FINITE-TIME RESIDUAL AT THE CHLORINE TITRATION ENDPOINT

1. Question and result

Gas carrying atomic fluorine leaves a showerhead hole and enters a tube. Molecular chlorine is added there and consumes the fluorine:

F + Cl₂ → ClF + Cl

The endpoint of the titration is the chlorine dose that supplies one Cl₂ molecule per F atom. At this dose the fluorine is gone after infinite time. After a finite time t a fraction δ of it is left:

δ = 1/(1 + k n₀ t)

The residual lies below a chosen limit d, with 0 < d < 1, if and only if

t > (1 − d)/(d k n₀)

Here n₀ is the initial density of F, equal to that of Cl₂, and k is the rate coefficient. Both statements are derived below. The dose is then varied around the endpoint, to find what the residual does to the fluorine reading.

2. Premises

P1. The reaction above is the one process that changes the densities of F and Cl₂. Reverse reaction, wall loss, recombination of atoms and reactions of the products are left out of the model. The sampled gas contains no F₂ and no Cl₂.

P2. The reaction is elementary and bimolecular. Its event rate per volume is k times the product of the two reactant densities.

P3. Temperature T and pressure p are uniform and constant in the tube. The gas is ideal. Hence k is a constant.

P4. Chlorine and sampled gas are fully mixed at the plane z = 0, and no reaction has occurred before that plane.

P5. Downstream of z = 0 the flow is steady plug flow: velocity and composition are uniform over the cross-section, and diffusion along the tube is left out.

P6. Chlorine is added in a stream of chlorine and inert gas. The total number rate of this stream is held fixed while its chlorine share is varied.

Notation:
n = number density of F
c = number density of Cl₂
n₀ = value of n at z = 0
r = c/n at z = 0, the dose ratio
t = time since a gas parcel passed z = 0

The endpoint is r = 1. Densities count F atoms and Cl₂ molecules, not Cl atoms. The fluorine counted is that which reaches the mixing plane; losses inside the hole lie upstream of it.

3. Rate equations

Each event turns two particles into two particles. The total particle number in a parcel is therefore constant. With p and T constant, the ideal gas law fixes the parcel volume as well. Densities then change through reaction alone, with no expansion term.

Each event removes one F and one Cl₂, so

dn/dt = −k n c     (1)
dc/dt = −k n c     (2)

Subtract (2) from (1):

d(n − c)/dt = 0

The difference keeps its initial value n₀ − r n₀:

c = n + (r − 1) n₀     (3)

4. Solution at the endpoint

Set r = 1. Then (3) gives c = n at every time, and (1) becomes

dn/dt = −k n²     (4)

Division by n² needs n > 0. Equation (1) has the form dn/dt = −(k c) n, whose solution is

n = n₀ exp(−∫₀ᵗ k c dt′)

The exponential is positive, so n > 0 at every finite time. Now take the reciprocal density:

d(1/n)/dt = −(1/n²) dn/dt = k

The right side is constant. Integrate from 0 to t:

1/n − 1/n₀ = k t

Multiply by n₀ and invert:

δ = n/n₀ = 1/(1 + k n₀ t)     (5)

Checks on (5):
- t = 0 gives δ = 1.
- k n₀ t has the dimension (volume/time)(1/volume)(time), a pure number.
- t → ∞ gives δ → 0, while δ > 0 at every finite t.

5. Time needed for a residual limit

Demand δ < d. Both sides are positive, so inversion reverses the inequality:

1 + k n₀ t > 1/d

Subtract 1 and divide by k n₀ > 0:

t > t_d,   t_d = (1 − d)/(d k n₀)     (6)

Each step is reversible, so (6) is necessary and sufficient. At t = t_d the residual equals d.

Cost of halving the limit. Replace d by d/2 in (6):

t_{d/2} = (2 − d)/(d k n₀)

The difference is

t_{d/2} − t_d = 1/(d k n₀)

Each further halving takes twice the extra time of the one before. The reason is in (4): both partners become scarce together, so the loss frequency k c of an F atom falls in proportion to n itself.

Effect of an error in k. Write τ = k n₀ t. From (5),

d ln δ / d ln τ = −τ/(1 + τ) = −(1 − δ)

At fixed n₀ and t, a small relative error in k thus produces a relative error in δ of opposite sign, smaller by the factor 1 − δ.

6. Solution for any dose

A titration scans r through 1. The residual at the endpoint is one point on a curve, and the curve is needed to judge the reading. Use scaled variables:

x = n/n₀,   y = c/n₀,   a = r − 1,   τ = k n₀ t

Equation (3) reads y = x + a. Equation (1) reads

dx/dτ = −x (x + a),   x(0) = 1     (7)

Put w = 1/x. Then

dw/dτ = −(1/x²) dx/dτ = (x + a)/x = 1 + a w,   w(0) = 1

This is linear. Multiply by e^(−aτ) and integrate:

w = e^(aτ) + ∫₀^τ e^(as) ds     (8)

For a = 0 this is w = 1 + τ, which is (5) again. For a ≠ 0 the integral is (e^(aτ) − 1)/a. Collect terms and invert:

x = (r − 1)/(r e^((r−1)τ) − 1),   r ≠ 1     (9)

Long-time limits of (9):
- r > 1: the exponential grows and x → 0.
- r < 1: the exponential vanishes and x → 1 − r, the fluorine for which no chlorine was supplied.

So at infinite time the titration curve consists of two straight pieces, x = 1 − r for r ≤ 1 and x = 0 for r ≥ 1, with a corner at the endpoint.

Time to reach x = d at a dose r ≠ 1. From (9),

r e^(aτ) = 1 + a/d = (a + d)/d

The left side is positive, hence a + d > 0, that is r > 1 − d. Then

τ = (1/a) ln[(a + d)/(r d)]     (10)

Limit to the endpoint. With r = 1 + a the logarithm is ln(1 + a/d) − ln(1 + a). To first order in a it equals a/d − a. Division by a gives τ → 1/d − 1 = (1 − d)/d, in agreement with (6).

7. The residual rounds the corner

Define the gap g as the height of the finite-time curve above the infinite-time curve:

r ≤ 1: g = x − (1 − r) = y
r ≥ 1: g = x

The gap is the scaled density of the scarcer partner. Claim: at fixed τ > 0 the gap is largest at r = 1.

Step 1, r ≥ 1. In (8) both e^(aτ) and the integral increase with a. So w increases with r, and x = 1/w decreases. The gap x falls as r moves up from 1. This monotonic behaviour of x holds for all r ≥ 0, since (8) holds there too.

Step 2, r ≤ 1. For r > 0 use v = 1/y. From dy/dτ = −x y and x = y − a,

dv/dτ = x/y = 1 − a v,   v(0) = 1/r

The solution is

v = e^(−aτ)/r + ∫₀^τ e^(−as) ds     (11)

Both terms decrease as r increases. So y increases with r, and the gap y falls as r moves down from 1. At r = 0 there is no chlorine and the gap is zero.

Both steps together prove the claim. The largest gap is the endpoint residual:

g_max = δ = 1/(1 + τ)     (12)

A residual limit d met at the endpoint therefore bounds the departure from the two straight pieces at every dose.

Slope at the endpoint. Expand (8) to first order in a:

w = 1 + τ + a (τ + τ²/2) + …

Hence, at r = 1,

dx/dr = −(dw/dr)/w² = −(τ + τ²/2)/(1 + τ)²

The numerator equals [(1 + τ)² − 1]/2. So

dx/dr = −(1 − δ²)/2 at r = 1     (13)

For τ → ∞ this tends to −1/2, the mean of the slopes −1 and 0 of the two straight pieces.

8. What the residual does to the reading

Let an observer raise the chlorine dose from zero and mark the dose r* at which x has fallen to the detection limit d. The fluorine density is then read as r* n₀, one F atom per Cl₂ molecule supplied. The true value is n₀, so the relative error of the reading is r* − 1.

Existence. At r = 0, x = 1 > d. For r > 1, (8) gives w > e^(aτ), so x < e^(−(r−1)τ), which tends to 0 as r → ∞. Since x is continuous and strictly decreasing in r, there is one r* for each τ > 0.

Sign of the error. Because x decreases with r, the mark lies above r = 1 exactly when x at r = 1 still exceeds d. By (5) and (6):

t < t_d: r* > 1, reading too high
t = t_d: r* = 1, reading correct
t > t_d: r* < 1, reading too low

The time t_d thus has a second meaning: it is the reaction time at which the detection limit causes no error.

Bound on the low side. Chlorine is never fully used up at finite time, so y > 0 for r > 0. At the mark, y = d + r* − 1 > 0, hence

r* > 1 − d

The reading is low by less than the fraction d. For t → ∞ the bound is approached: any r between 1 − d and 1 has x → 1 − r < d, so r* eventually lies below that r.

On the high side, r* follows from (10) with τ given. It is found as the root of x(r*) = d.

9. From time to tube length

Let Ṅₛ be the number rate of gas through the hole, f the fraction of F atoms among its particles, and Ṅₐ the fixed number rate of the added stream. The total is

Ṅ = Ṅₛ + Ṅₐ

The total density is p/(k_B T). For a tube of radius R and cross-section A = πR², the number rate is density times velocity times area. The velocity is

u = Ṅ k_B T/(p A)     (14)

Total density and Ṅ are unchanged by the reaction, so u is constant and a parcel at distance z has reacted for t = z/u.

The number rate of F is Ṅ_F = f Ṅₛ. Its share in the mixed gas sets the initial density:

n₀ = (Ṅ_F/Ṅ) p/(k_B T)     (15)

By P6, Ṅ does not depend on the dose. Neither do u and n₀. The scan in r at a fixed port is thus a scan at fixed τ, as sections 7 and 8 require. At the endpoint the chlorine number rate equals Ṅ_F, which requires Ṅₐ ≥ Ṅ_F.

The length for residual d is L_d = u t_d. Insert (6), (14) and (15):

L_d = [(1 − d)/d] Ṅ² (k_B T)²/(k Ṅ_F p² A)     (16)

At fixed number rates, temperature and tube, L_d varies as 1/p². One factor 1/p comes from the velocity, the other from the reaction time.

10. Numerical illustration: F sampled through a showerhead hole

A model system. One hole of a showerhead feeds a sampling tube. Conditions of the exercise:

Gas through the hole: Ṅₛ = 2 × 10¹⁹ per second
Fraction of F atoms in it: f = 0.01
Remainder: argon
Added stream, chlorine and argon: Ṅₐ = 10¹⁸ per second
Tube radius: R = 4 mm
Temperature: T = 300 K
Pressure: p = 200 Pa
Residual and detection limit: d = 0.01
Distance of the observation port from the mixing plane: 20 mm

The rate coefficient is an assumed parameter, k = 5 × 10⁻¹¹ cm³/s. The results below are those of the model.

Step 1, fluorine and chlorine rates. Ṅ_F = f Ṅₛ = 2.00 × 10¹⁷ per second. The endpoint needs the same number rate of Cl₂, which is less than Ṅₐ and can be supplied.

Step 2, initial density. From (15), n₀ = 4.60 × 10¹⁴ cm⁻³.

Step 3, required time. From (6), t_d = 4.31 ms.

Step 4, required length. From (14), u = 8.65 m/s. Hence L_d = u t_d = 37.3 mm.

Step 5, residual at the port. The port lies closer to the mixing plane than L_d. The reaction time there is 2.31 ms, so k n₀ t = 53.2. By (5) the endpoint residual is δ = 1.85 %, above the limit of 1 %.

Step 6, reading at the port. The root of x(r*) = d is r* = 1.021. The fluorine density is read too high by 2.1 %.

Result: the port has to be moved beyond 37.3 mm from the mixing plane for the endpoint residual to fall below d. Placed at that distance, it gives r* = 1 and a reading free of this error.

The curve for the present port meets the detection limit above r = 1, while the curve for the distance L_d meets it at the endpoint itself. Plotted is the remaining fluorine x from (9) against the dose ratio r, at the fixed values k n₀ t = 53.2 for the port and 99 for L_d, together with the two straight pieces of infinite time. Both finite-time curves round the corner, the one for L_d more closely.

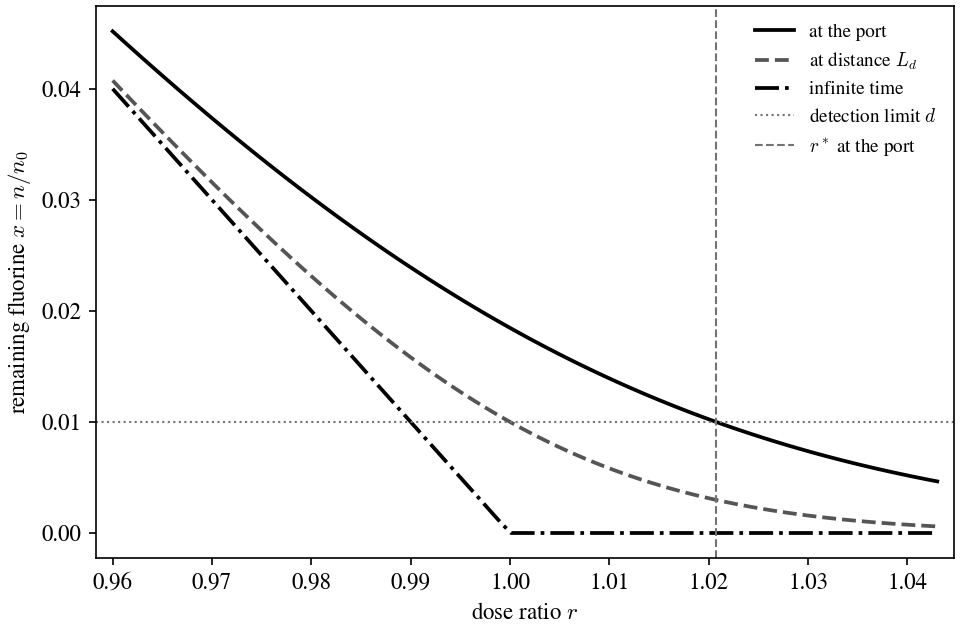

